# Minimum gap and film thickness under a loaded imprint roller

## Problem

A smooth rigid roller presses a molten, wax-like sacrificial resist onto a flat web. Roller surface and web both move at speed $U$ in the $+x$ direction. The resist is modelled as an incompressible Newtonian liquid of constant viscosity $\eta$.

| Quantity | Value |
|---|---|
| Viscosity $\eta$ (assumed) | 0.02 Pa s |
| Speed $U$ | 2 m/s |
| Roller radius $R$ | 100 mm |
| Load per roller length $W$ | 8000 N/m |

The inlet is flooded, and all liquid leaves on the web. Pressure $p$ is measured relative to ambient. At the exit $x_e$, both $p$ and $dp/dx$ vanish. Inertia and side flow are neglected.

Find (a) the exit film thickness $h_e$, (b) the minimum gap $h_m$, and (c) the load that keeps $h_e$ unchanged at 3 m/s.

## Solution

**Flow.** With $y$ measured from the web, the lubrication velocity is $u=U+\frac{1}{2\eta}\frac{dp}{dx}\,y(y-h)$. Integrating across the gap $h$ gives the flow per width

$$q=Uh-\frac{h^3}{12\eta}\frac{dp}{dx}.$$

At the exit $dp/dx=0$, so $q=Uh_e$. The film on the web also moves at $U$, so its thickness is $h_e$. Conservation of $q$ gives

$$\frac{dp}{dx}=12\eta U\,\frac{h-h_e}{h^3}.$$

**Exit position.** Near the nip, take $h=h_m+x^2/(2R)$ and set $\xi=x/\sqrt{2Rh_m}$, with $t$ the value of $\xi$ at the exit. Then $h=h_m(1+\xi^2)$ and $h_e=h_m(1+t^2)$. The flooded inlet is represented by $p\to0$ as $\xi\to-\infty$. Zero pressure at both ends requires

$$\int_{-\infty}^{t}\frac{\xi^2-t^2}{(1+\xi^2)^3}\,d\xi=0,$$

which integrates to

$$\left(\frac{\pi}{2}+\arctan t\right)(1-3t^2)(1+t^2)=t(1+3t^2).$$

If $t\le0$, the pressure would rise all the way to the exit and could not return to zero. Hence $t>0$, and the equation then requires $3t^2<1$. The root is $t=$ 0.4751, so

$h_e/h_m=1+t^2=$ 1.226.

**Load.** Integrate $W=\int p\,dx$ by parts. The boundary term vanishes because $p=0$ at the exit and $p$ falls as $|x|^{-3}$ far upstream:

$$W=-\int x\frac{dp}{dx}\,dx=-\frac{24\eta UR}{h_m}\int_{-\infty}^{t}\frac{\xi(\xi^2-t^2)}{(1+\xi^2)^3}\,d\xi.$$

The last integral equals $-1/[4(1+t^2)]$. Therefore

$$W=\frac{6\eta UR}{h_m(1+t^2)}=\frac{6\eta UR}{h_e}.$$

In terms of the minimum gap, the coefficient of $\eta UR/h_m$ is $6/(1+t^2)=$ 4.89.

**(a) Exit film.** Solve the load formula for $h_e=6\eta UR/W$:

$h_e$ = 6 × (0.02 Pa s) × (2 m/s) × (0.100 m) / (8000 N/m) = **3 µm**.

The numerator has units Pa m² = N, and N divided by N/m leaves m.

**(b) Minimum gap.**

$h_m=h_e/(1+t^2)$ = (3 µm) / 1.226 = **2.45 µm**.

**(c) Load at the higher speed.** At fixed $h_e$, $\eta$ and $R$, the load is proportional to $U$:

$W'$ = (8000 N/m) × (3 m/s) / (2 m/s) = **12000 N/m**.

Since $h_e/h_m$ does not depend on speed, this load also keeps the minimum gap unchanged.

Position $x$ is varied through the nip in the plot of the pressure $p$, with $\eta$ = 0.02 Pa s, $U$ = 2 m/s, $R$ = 100 mm and $W$ = 8000 N/m held fixed. The pressure peaks upstream of the minimum gap, at $x=-x_e$, where the gap also equals $h_e$. It then falls to zero with zero slope at the exit, $x_e$ = 0.332 mm, and is set to ambient beyond it.

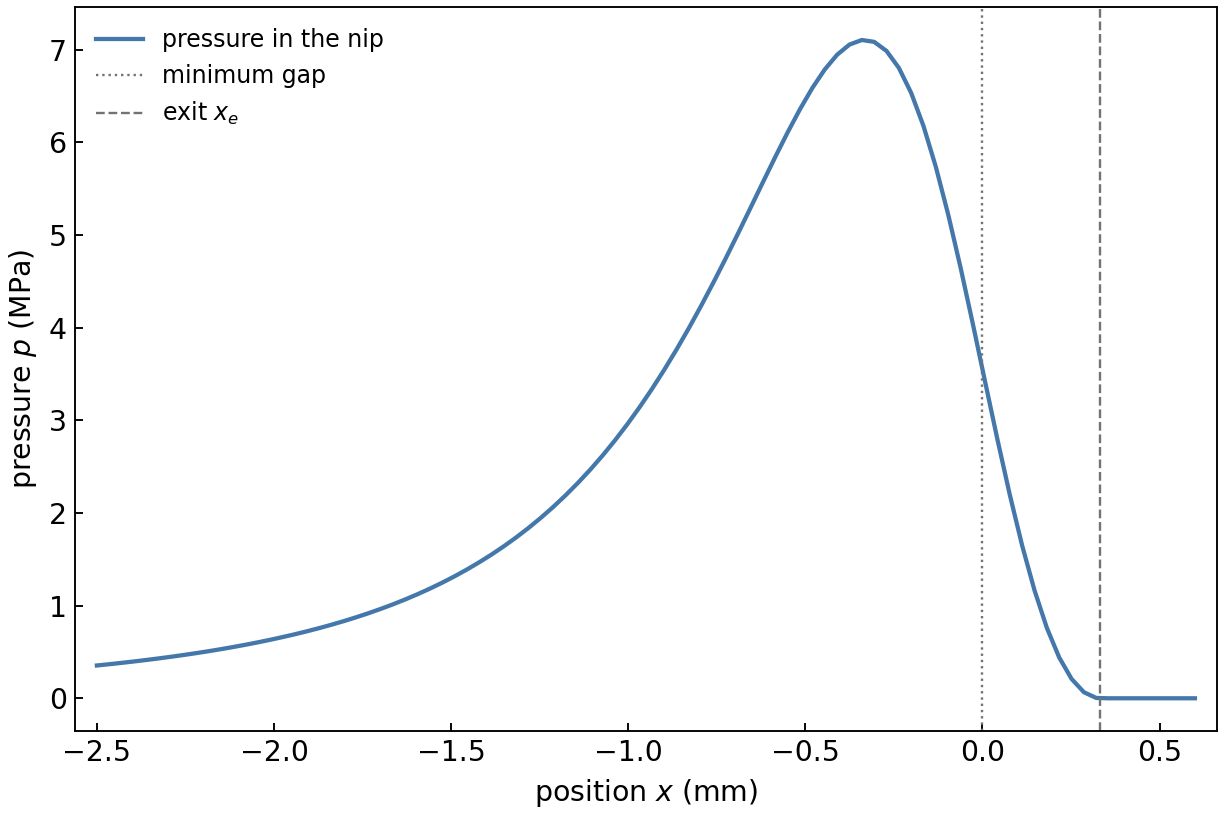

